# Spacer width on a tapered mandrel

## Setting and conventions

- Silicon mandrel, wider at its base. Each wall leans by $a$ = 1° **from the vertical**.
- Conformal SiN film of thickness $t$ = 12 nm, measured along the surface normal.
- Overetch fraction $f$ = 20 percent. The etch lowers every point of the film surface vertically by $D=t(1+f)$.
- The etch removes neither mandrel nor substrate. Films on neighbouring mandrels do not touch.
- Height $z$ is counted from the substrate. Horizontal distance $x$ is counted outward from the top corner of the mandrel, which sits at $(0,H)$. The model takes an assumed height $H$ = 60 nm.
- Wanted: the horizontal spacer width $w$ at fixed $z$, on the straight flank below the rounded shoulder.

## Wrong attempt

**This attempt is wrong. One of its lines misreads the angle.**

**W1.** The wall descends at angle $a$, so its position at height $z$ is
$$x_m(z)=(H-z)\cot a .$$

**W2.** The film's outer face is parallel to the wall at normal distance $t$. Its horizontal distance from the wall is $t/\sin a$:
$$x_o(z)=(H-z)\cot a+\frac{t}{\sin a}.$$

**W3.** After the etch, the surface at height $z$ is the one that stood at $z+D$:
$$x_e(z)=x_o(z+D)=x_o(z)-D\cot a .$$

**W4.** Subtract the wall position:
$$w_{\text{wrong}}=x_e-x_m=\frac{t\,[1-(1+f)\cos a]}{\sin a}.$$

With the given values, $w_{\text{wrong}}$ = -137.39 nm. The attempt concludes that the etch strips the wall and leaves no spacer.

## Symptom

Test the vertical wall, $a\to0$. A vertical etch moves each point of a vertical film face along that face. The face stays where it was, so the width must be $t$ for any $f$.

W4 fails this test:

- For $f=0$ it reduces to $t\tan(a/2)$, which tends to 0 instead of $t$.
- For $f>0$ it behaves as $-ft/a$ and diverges to $-\infty$.

The mandrel shape fails too. W1 puts the foot of the wall a distance $H\cot a$ = 3440 nm outside the top corner. A wall leaning 1° from the vertical has its foot at $H\tan a$ = 1.05 nm.

## Faulty line

The fault is in **W1**. The factor $\cot a$ belongs to a wall at angle $a$ from the *substrate*. Here $a$ is counted from the vertical, so a descent $h$ carries the wall outward by $h\tan a$.

W2 to W4 follow correctly from W1 and inherit its misreading. The sign of the answer shows what was computed. On a wall at angle $a$ from the substrate, the film has vertical thickness $t/\cos a$ = 12.00 nm. The etch depth is $D$ = 14.40 nm, which is larger, so such a wall is stripped.

## Mended derivation

**1. Wall.**
$$x_m(z)=(H-z)\tan a .$$

**2. Deposited film.** Let $g$ be the horizontal distance from the wall to the outer face. The normal makes angle $a$ with the horizontal, so $g\cos a=t$ and
$$x_o(z)=(H-z)\tan a+\frac{t}{\cos a}.$$

**3. Vertical etch.** Lowering the face by $D$ gives
$$x_e(z)=x_o(z+D)=x_o(z)-t(1+f)\tan a .$$

**4. Width.** Subtracting $x_m(z)$,
$$\boxed{\,w=\frac{t\,[1-(1+f)\sin a]}{\cos a}\,}$$

The height $z$ has dropped out: both faces of the spacer lean by $a$, and the horizontal width is constant along the straight flank.

**5. No overetch.** For $f=0$, put $b=\pi/2-a$. Then
$$\frac{1-\sin a}{\cos a}=\frac{1-\cos b}{\sin b}=\tan\frac b2,$$
so
$$w_0=t\tan\!\left(\frac{\pi}{4}-\frac a2\right).$$

### Where the straight flank lies

Before the etch, the straight outer face starts at $z=t$, where it meets the film on the substrate. It ends at $z=H+t\sin a$, at the tip of the wall normal drawn from the top corner. Lowering by $D$ moves these ends to $-ft$ and
$$z_s=H-t(1+f-\sin a).$$

The boxed result therefore holds for $0\le z\le z_s$. With the assumed $H$, $z_s$ = 45.8 nm.

Above $z_s$ the outer face is an arc of radius $t$, centred at $(0,H-D)$. It is tangent to the flank at $z_s$ and lies on the mandrel side of the tangent line. The shoulder is therefore narrower than $w$.

### Checks

- **Vertical wall:** $a\to0$ gives $w\to t$ for every $f$.
- **Small lean:** to first order in $a$ (in radians), $w=t-t(1+f)a$. Taper narrows the spacer, and overetch increases the loss.
- **Survival:** $w>0$ requires $(1+f)\sin a<1$. For the given $f$ this means $a$ below 56.4°.

## Size of the error

For the given film, lean and overetch:

- Correct width: $w$ = 11.75 nm.
- Width without overetch: $w_0$ = 11.79 nm.
- Narrowing from the deposited thickness: $t-w$ = 0.25 nm. Of this, the overetch contributes $ft\tan a$ = 0.04 nm.
- Result of the slip: $w_{\text{wrong}}$ = -137.39 nm.
- Error: $w_{\text{wrong}}-w$ = -149.14 nm, in magnitude 12.7 times the correct width.

If the negative result is read as "no spacer", the predicted width is zero and the error is the whole width $w$.

The error has the closed form
$$w_{\text{wrong}}-w=\frac{t(\cos a-\sin a)\,[1-(1+f)(\cos a+\sin a)]}{\sin a\cos a}.$$

For $0<a<\pi/2$, $\cos a+\sin a>1$, so with $f\ge0$ the square bracket is negative. The error then vanishes only at $a=\pi/4$, where the angles from vertical and substrate coincide. A trial at that angle cannot reveal the slip; the vertical limit can.

The correct width $w$ is compared with $w_{\text{wrong}}$ from W4 as the lean $a$ varies, with $t$ = 12 nm and $f$ = 20 percent held fixed. The curves cross at 45°. Towards the vertical they separate: $w$ rises towards $t$, while $w_{\text{wrong}}$ plunges below zero.

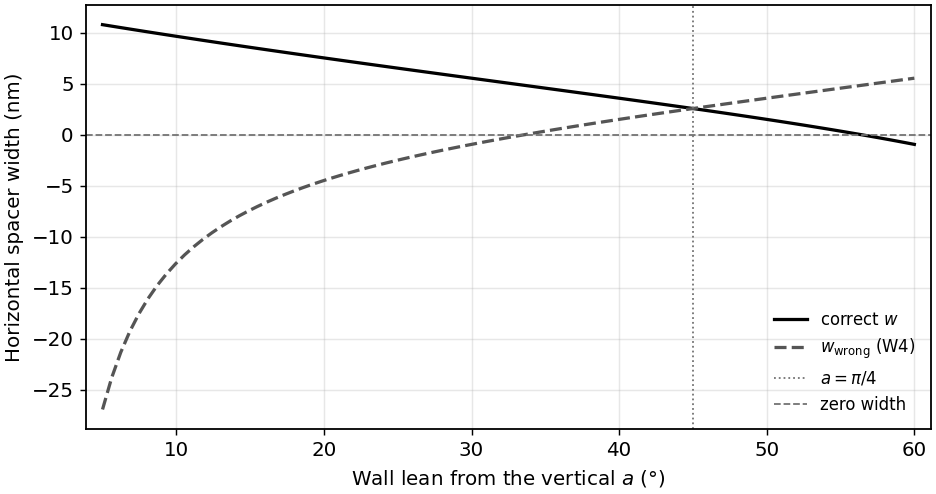

## Converting the angle

If the wall is specified by its angle $\theta$ from the substrate, use $a=\pi/2-\theta$:
$$w=\frac{t\,[1-(1+f)\cos\theta]}{\sin\theta}.$$

This has the form of W4, with $\theta$ in place of $a$. In the present setting $\theta$ = 89°, and inserting that value returns $w$ = 11.75 nm. The angle and the formula must use the same reference direction.